An atom with one s and one p electron outside closed shells has four levels: ³P₀, ³P₁, ³P₂ and ¹P₁. Exchange alone separates singlet from triplet by $2K$. Spin-orbit coupling, of strength $\zeta$, splits the triplet and mixes the two $J=1$ states through a matrix element of size $|H_{12}|=\lambda\zeta/\sqrt2$. If singlet and triplet share the same p orbital, $\lambda=1$; a more diffuse p orbital in the singlet normally lowers it.

The drawing shows this model for chosen parameters, not a measured spectrum. Green squares mark the unmixed levels ³P₀ and ³P₂, at $E_0$ and $E_2$. The solid semicircle represents the $J=1$ problem: its ends are the mixed levels $E_-$ and $E_+$, and the blue bar stands at $H_{11}$, the energy ³P₁ would have without mixing. Each grid square has side $K$.

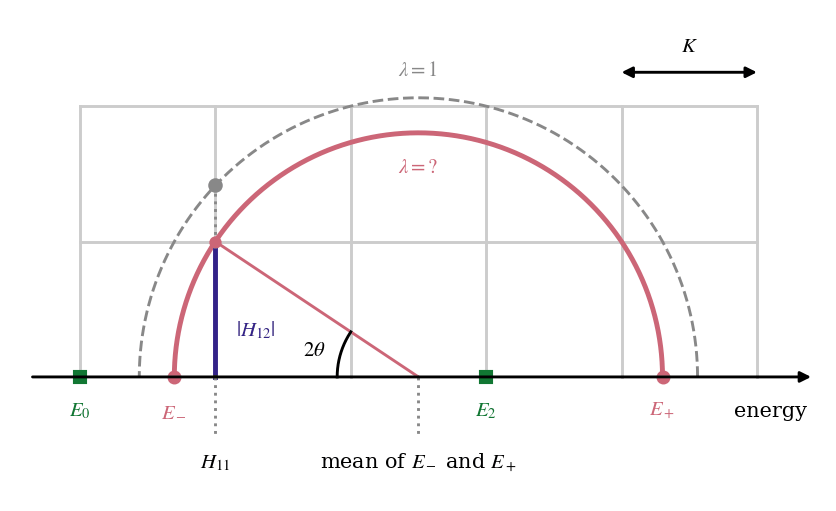

**1. How strong is the spin-orbit coupling compared with exchange?**

Only the green squares are needed. Spin-orbit coupling moves ³P₀ down by $\zeta$ and ³P₂ up by $\zeta/2$, so their separation is $3\zeta/2$. Count the grid squares between them and take two thirds of the count: $\zeta=2K$.

**2. What is $\lambda$ for the solid curve?**

Changing $\lambda$ leaves the diagonal energies alone, so the two semicircles share a centre and the grey point lies directly above the end of the blue bar. Its height is the $\lambda=1$ coupling, $\zeta/\sqrt2=1.41K$. Read the height of the blue bar against the grid and divide by this value. The result is $\lambda\approx0.71$, or $\lambda^2\approx1/2$.

**3. A spectrum supplies four levels but no blue bar. Can $\lambda$ still be found?**

Yes. First recover the foot of the bar. Without mixing, the triplet intervals are $\zeta/2$ and $\zeta$, which puts $H_{11}$ one third of the way from $E_0$ to $E_2$.

Now join the top of the bar to both ends of the solid semicircle. The angle there is a right angle, so the square of the height equals the product of the two pieces into which the bar's foot divides the diameter:

$$|H_{12}|^2=(H_{11}-E_-)(E_+-H_{11}).$$

On the axis the pieces are about $0.3K$ and $3.3K$, with product $0.99K^2$. Hence

$$\lambda^2=\frac{2|H_{12}|^2}{\zeta^2}\approx\frac{2\times0.99}{4}\approx0.50,$$

in agreement with the bar. The short piece limits the accuracy: an error of $0.03K$ in it changes $\lambda^2$ by about 10%.

Applied to a real atom, this construction gives an effective $\lambda$. Differing p orbitals, magnetic interactions between the two electrons and nearby configurations can all contribute, and four levels cannot separate them.

**4. How much would the singlet character of the lower $J=1$ level be overestimated by assuming $\lambda=1$ with the same $K$ and $\zeta$?**

The same division of the diameter gives the composition. The unmixed ³P₁ state is a superposition of the two mixed states, and $H_{11}$ is the average of $E_-$ and $E_+$ weighted by their shares in it. The share of the upper state equals the singlet weight in the lower one:

$$\sin^2\theta=\frac{H_{11}-E_-}{E_+-E_-}.$$

For the solid semicircle this is about $0.3/3.6$, or 8%. For the dashed one, the piece left of $H_{11}$ is about $0.56K$ and the diameter about $4.1K$, which gives 14%.

The diameter, which is the separation of the two $J=1$ levels, differs by only about one seventh between the curves, while the singlet weight differs by a factor of about 1.6. That weight matters for light emission: an electric dipole transition from the lower $J=1$ level to a pure ¹S₀ state draws its entire line strength from the singlet component. Assuming $\lambda=1$ would therefore overestimate that line strength by roughly 60%, even though the level separation is wrong by far less.